## Bond energy from a gas-filled void under a thinned wafer

### Model and data

A wafer thinned to $t$ = 50 µm is bonded to a carrier through a deposited oxide. Gas released by the oxide has collected in a circular void at the interface. We want to infer the bond energy $W$, the number $N$ of trapped molecules and the flexural rigidity $D$ of the wafer from the dimensions of the void. The model has four premises.

1. The carrier is rigid. The wafer is an isotropic, linearly elastic thin plate, free of in-plane stress and clamped at the rim of the void. The centre height $h$ and radius $a$ of the void satisfy $h\ll t\ll a$.
2. The void has no volume when the plate is flat. It holds an ideal gas at temperature $T$, and $N$ stays fixed during the measurement.
3. $W$ is the work needed to separate unit area of interface, both faces counted together. It does not depend on $a$.
4. The void has grown quasi-statically in vacuum at the temperature $T$ and has come to rest at the radius $a_0$. Interface that has opened does not bond again.

The stack is held at $T$ = 473 K, and its void has $a_0$ = 1.20 mm in vacuum. The chamber pressure $P$ is then raised and the centre height is read at each step. All readings are made for this exercise and rounded as data are.

| $P$ (kPa) | $h$ (µm) |
|---|---|
| 0 | 4.16 |
| 50 | 3.64 |
| 100 | 3.23 |
| 200 | 2.52 |
| 300 | 2.03 |

The errors are independent. Their standard uncertainties are $\sigma_h$ = 0.02 µm for each height, 0.01 mm for the radius, 2 K for the temperature and 0.5 % for each nonzero pressure.

### The radius in vacuum

Let $p$ be the gas pressure and $q=p-P$ the net load on the plate. The solution of $D\nabla^4w=q$ that is regular at the centre and has $w=dw/dr=0$ at $r=a$ is

$$w(r)=h\left(1-\frac{r^2}{a^2}\right)^2,\qquad h=\frac{qa^4}{64D}. \tag{1}$$

Integration over the disc gives the volume of the void,

$$V=\frac{\pi a^2h}{3}=Cq,\qquad C=\frac{\pi a^6}{192D}.$$

Since $V$ is linear in $q$, the bending energy is $qV/2=V^2/2C$. We add the work against the chamber pressure, the isothermal free energy of the gas and the work of separation. Up to a constant, the free energy is

$$F(V,a)=\frac{V^2}{2C}+PV-NkT\ln\frac{V}{V_{\rm r}}+\pi a^2W,$$

where $k$ is Boltzmann's constant and $V_{\rm r}$ is a fixed reference volume. The condition $\partial F/\partial V=0$ gives the gas law,

$$(P+q)V=NkT. \tag{2}$$

Because $dC/da=6C/a$, the other derivative is $\partial F/\partial a=2\pi a\,(W-G)$, with the energy release rate

$$G=\frac{3qV}{2\pi a^2}=\frac{qh}{2}. \tag{3}$$

The rim advances when $G>W$. In vacuum, Eq. (2) makes $qV=NkT$, so $G=3NkT/2\pi a^2$. This falls as the void grows, and the void therefore comes to a stable rest where $G=W$:

$$\boxed{a_0=\sqrt{\frac{3NkT}{2\pi W}}} \tag{4}$$

The stiffness has cancelled. To see why, insert the equilibrium volume $V=\sqrt{CNkT}$ into $F$. The bending energy becomes $NkT/2$ for any radius, and $D$ enters the logarithm as a factor, so that

$$F=\pi a^2W-3NkT\ln a+\text{terms independent of }a.$$

The stiffness does affect the height $h_0$ and the gas pressure $p_0$ in vacuum. Equations (1) and (3) with $G=W$ give

$$h_0=a_0^2\sqrt{\frac{W}{32D}},\qquad p_0=\frac{2W}{h_0}. \tag{5}$$

### Inversion

By Eq. (4) the radius determines $N/W$, and by Eq. (5) the height then determines $W/D$. Multiplying $W$, $N$ and $D$ by a common factor changes neither $a_0$ nor $h_0$, so the vacuum readings cannot separate the three parameters. The known chamber pressure supplies the missing scale.

Write $x=h/h_0$. At the fixed radius $a_0$, both $q$ and $V$ are proportional to $h$, and Eq. (2) becomes $(P+p_0x)\,x=p_0$. Hence

$$P=p_0\,\frac{1-x^2}{x},\qquad x=\sqrt{1+\left(\frac{P}{2p_0}\right)^2}-\frac{P}{2p_0}. \tag{6}$$

For $P>0$ we have $x<1$ and $G=Wx^2<W$, so the rim does not advance. By premise 4 it does not retreat, and the radius stays at $a_0$.

One height $h_1$ at a pressure $P_1$ now gives $p_0=P_1h_0h_1/(h_0^2-h_1^2)$. Equations (4) and (5) yield the parameters:

$$W=\frac{P_1h_0^2h_1}{2\,(h_0^2-h_1^2)},\qquad N=\frac{2\pi a_0^2W}{3kT},\qquad D=\frac{Wa_0^4}{32h_0^2}. \tag{7}$$

The bond energy thus follows from one pressure and two heights, with no elastic constant, thickness or radius.

We take the first and last rows of the table. They give $x_1=h_1/h_0$ = 0.488 and $p_0$ = 192 kPa, and then

- $W$ = 0.400 J/m²,
- $N$ = 1.85 × 10¹⁴ molecules,
- $D$ = 0.00150 N m.

The two ratios that premise 1 requires to be small are $h_0/t$ = 0.083 and $t/a_0$ = 0.042.

### Propagation of errors

Define $\beta=2x_1^2/(1-x_1^2)$, which here equals 0.625. To first order in the errors, logarithmic differentiation of Eq. (7) gives

$$\begin{aligned}
\delta\ln W&=\delta\ln P_1-\beta\,\delta\ln h_0+(1+\beta)\,\delta\ln h_1,\\
\delta\ln N&=\delta\ln W+2\,\delta\ln a_0-\delta\ln T,\\
\delta\ln D&=\delta\ln P_1-(2+\beta)\,\delta\ln h_0+(1+\beta)\,\delta\ln h_1+4\,\delta\ln a_0.
\end{aligned}$$

In the last line $\delta\ln W$ has been written out, because $h_0$ enters $D$ both directly and through $W$. Let $s_X$ be the relative standard uncertainty of a quantity $X$. Independent errors add in quadrature:

$$\begin{aligned}
s_W^2&=s_P^2+\beta^2s_{h_0}^2+(1+\beta)^2s_{h_1}^2,\\
s_N^2&=s_W^2+4s_a^2+s_T^2,\\
s_D^2&=s_P^2+(2+\beta)^2s_{h_0}^2+(1+\beta)^2s_{h_1}^2+16s_a^2.
\end{aligned}$$

The data give $s_W$ = 1.7 %, $s_N$ = 2.4 % and $s_D$ = 3.9 %. The compressed height $h_1$ contributes most of the variance of $W$, and the radius contributes most of that of $D$.

The errors of $W$ and $N$ are correlated. The covariance of their logarithms is $s_W^2$, so the correlation coefficient is $s_W/s_N$ = 0.70. The shared error drops out of $N/W$, whose relative uncertainty is $(4s_a^2+s_T^2)^{1/2}$ = 1.7 %. A calibration error of the height scale acts differently from independent errors. Setting $\delta\ln h_0=\delta\ln h_1=\epsilon$ shifts $\ln W$ and $\ln N$ by $+\epsilon$ and $\ln D$ by $-\epsilon$, whatever the pressure.

The choice of $P_1$ controls the height contribution to $s_W$. With $y=x_1^2$ this contribution is $f\sigma_h/h_0$, where

$$f^2=\beta^2+\frac{(1+\beta)^2}{y}=\frac{4y^3+(1+y)^2}{y\,(1-y)^2}.$$

The factor $f$ diverges at low pressure, where the two heights become equal, and at high pressure, where $h_1$ tends to zero. Its derivative vanishes when

$$9y^3+5y^2+3y-1=0.$$

The left side increases monotonically on $0<y<1$ and has one root there. This root corresponds to $x_1$ = 0.469 and $P_1$ = 1.66 $p_0$, where $f$ = 3.38. The reading we used has $f$ = 3.39, within one percent of the minimum.

### Testing the fixed rim

The three unused readings test the premise that the interface does not bond again. Suppose instead that the rim retreats reversibly, keeping $G=W$ at every pressure. Equations (1) and (3) then require $h\propto a^2$, so $a^2=xa_0^2$, $q=p_0/x$ and $V\propto x^2$. Equation (2) becomes $(P+p_0/x)\,x^2=p_0$, or

$$P=p_0\,\frac{1-x}{x^2},\qquad x=\frac{2}{1+\sqrt{1+4P/p_0}}. \tag{8}$$

Fitted to the same first and last rows, this law gives $p_0$ = 140 kPa and $W=p_0h_0/2$ = 0.290 J/m². The two values of $W$ differ by more than ten standard uncertainties of the fixed-rim value, so the choice between the models matters more than the reading errors. Their predictions for the intermediate heights are:

| $P$ (kPa) | Reading (µm) | Fixed rim, Eq. (6) (µm) | Reversible rim, Eq. (8) (µm) |
|---|---|---|---|
| 50 | 3.64 | 3.65 | 3.25 |
| 100 | 3.23 | 3.22 | 2.80 |
| 200 | 2.52 | 2.52 | 2.31 |

The fixed rim reproduces each reading to within $\sigma_h$, while the reversible rim misses each by more than $5\sigma_h$. The data therefore select the fixed rim, and the bond energy of the model interface is $W$ = 0.400 ± 0.007 J/m².

The readings follow the fixed-rim curve of $h$ against $P$, while the reversible-rim curve falls more steeply at first and passes below all three intermediate points. Both laws are fitted to the heights at $P=0$ and $P_1$ = 300 kPa, which gives $p_0$ = 192 kPa in Eq. (6) and 140 kPa in Eq. (8). The curves therefore meet at these two pressures, and only the readings between them tell the models apart.

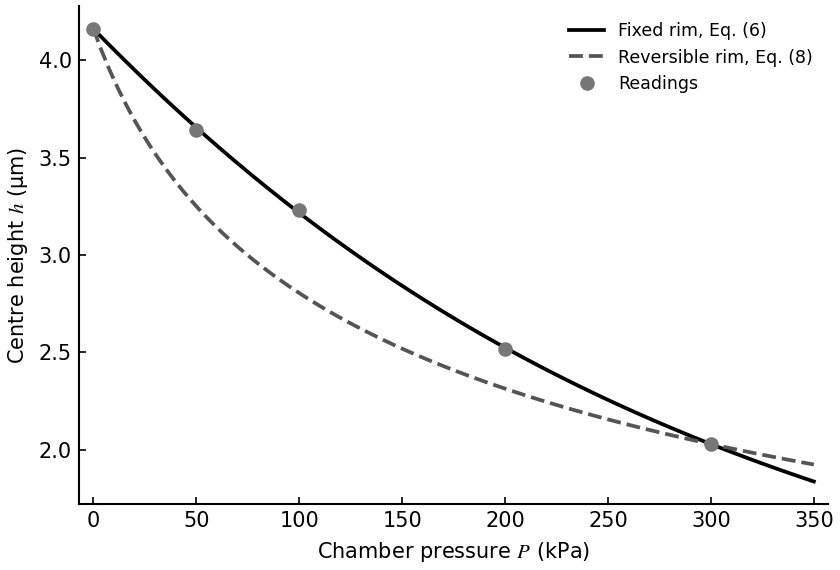

